# Plan: measuring the motion beneath a surface wave on silicon

A surface wave on a crystal also moves the material below, and in silicon the vertical motion changes sign on the way down. We want to test this with a thin buried sensor. The stiffness $C_{44}$, which resists shear, can be measured separately with a bulk shear wave. The test is whether the buried motion points to the same $C_{44}$.

The curves come from elasticity theory for a bare, very thick crystal, with the wave running along [100] on a (001) face. Only the salmon curve uses typical silicon values. The others are model materials in which $C_{44}$ alone is changed. A negative value means that the material moves down while the surface above it moves up.

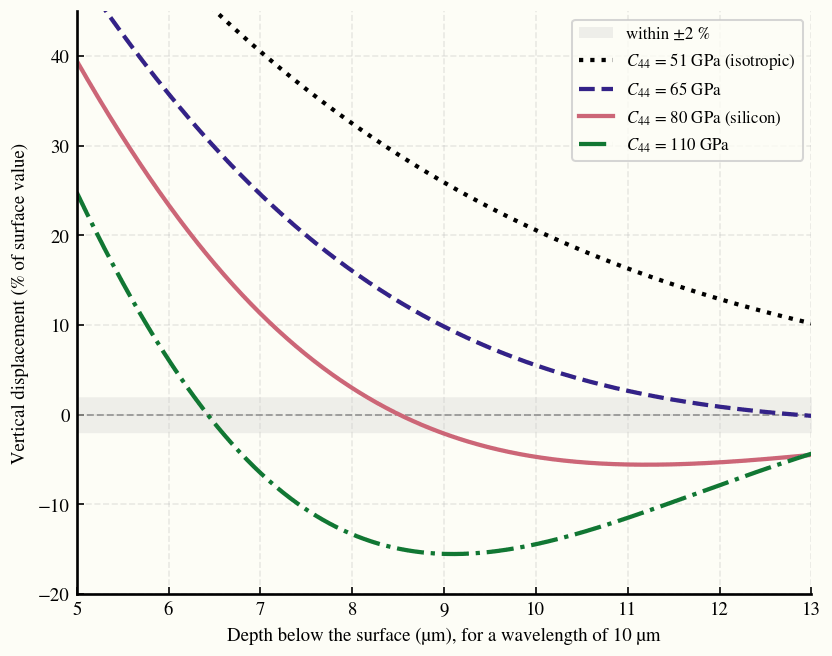

## One sensor can scan the horizontal axis

We need only one buried sensor. This elastic model contains no length of its own, so only the ratio of depth to wavelength matters. A sensor at true depth $d$, with a wave of wavelength $\lambda$, samples the figure at

$$z = d\,\frac{10\ \mathrm{µm}}{\lambda}.$$

We propose $d = 7$ µm. A 10 µm wave then reads the figure at 7 µm, and shorter waves read it further to the right. The choice left is which wavelength to trust most.

## Option A: read the steep part, at 7 µm

Go up the line at 7 µm from the salmon curve to the dashed blue one. The gap is about 13 percentage points for a change of 15 GPa, or roughly 0.9 points per GPa. If the amplitude is known to ±2 points, the half-height of the grey band, $C_{44}$ follows to about ±2 GPa.

The weakness is the slope. Here the salmon curve falls by about 10 points per µm. If the sensor lies 0.5 µm from its intended depth, the reading shifts by 5 points, which looks like a change of about 6 GPa.

**Best when** the sensor's depth is known well.

## Option B: read the bottom of the dip, near 11 µm

A wavelength of 6.4 µm brings the same sensor to about 11 µm on the figure. The salmon curve is almost level there. The same 0.5 µm depth error now counts as 0.8 µm on the axis, because the wavelength is shorter, yet it changes the reading by less than one point.

The price is a smaller gap to the dashed curve, about 8 points. An amplitude error of ±2 points now means about ±4 GPa. That is worse than option A with a perfectly placed sensor, but better than option A with one misplaced by 0.5 µm.

This holds for crystals between the dashed and salmon curves. On the stiffer side, the green curve is only about 6 points away for a change of 30 GPa. Follow both curves to the right-hand edge and they meet: a single reading there could not tell 80 GPa from 110 GPa. We should therefore not shorten the wavelength further in the hope of a clearer answer.

**Best when** the depth is uncertain and $C_{44}$ is not expected to exceed silicon's value by much.

## Option C: search for the zero

Options A and B need a calibrated sensor, because they compare its signal with the motion at the surface. A zero stays zero whatever the sensor's gain. We would sweep the wavelength until the vertical signal vanishes and changes sign. To predict where, read the depth at which the salmon curve crosses zero and divide 70 by it: the result is the wavelength in µm.

The grey band shows how sharp this zero is. Compare the horizontal distance that each curve spends inside it. The green curve cuts through quickly and the salmon one more slowly, while the dashed one enters and is still inside at the edge of the figure. The softer the crystal in shear, the vaguer the zero, and the dotted isotropic curve has none in this range.

The horizontal motion does not vanish at the same depth, so a sensor that responds slightly to it will never fall silent. Fortunately, the two motions are a quarter of a cycle apart. We should record the signal's phase as well as its size, and keep only the part in step, or exactly out of step, with the vertical motion of the surface.

**Best when** the gain is unknown and the crystal is at least as stiff in shear as silicon. The depth must still be known.

## Choice and order of work

| What we know least | Option |
|---|---|
| Amplitude, to within a few points | A |
| Depth of the sensor | B |
| Gain of the sensor | C |

For a newly made sensor, the gain is likely to be the least certain quantity, so we start with C.

1. **Calculate first.** Repeat the calculation with the sensor layer included. If the layer shifts the zero by more than the width of the grey band on the salmon curve, make it thinner.
2. **Sweep from 10 µm down to 6.4 µm.** This passes through all three reading points, with the zero between the other two.
3. **Calibrate, then read A and B.** The sensor's response must be known at both wavelengths, since the frequency changes too.
4. **Compare the two values of $C_{44}$.** If B agrees with the bulk shear measurement and A does not, suspect the depth first: A is the reading that a misplaced sensor spoils.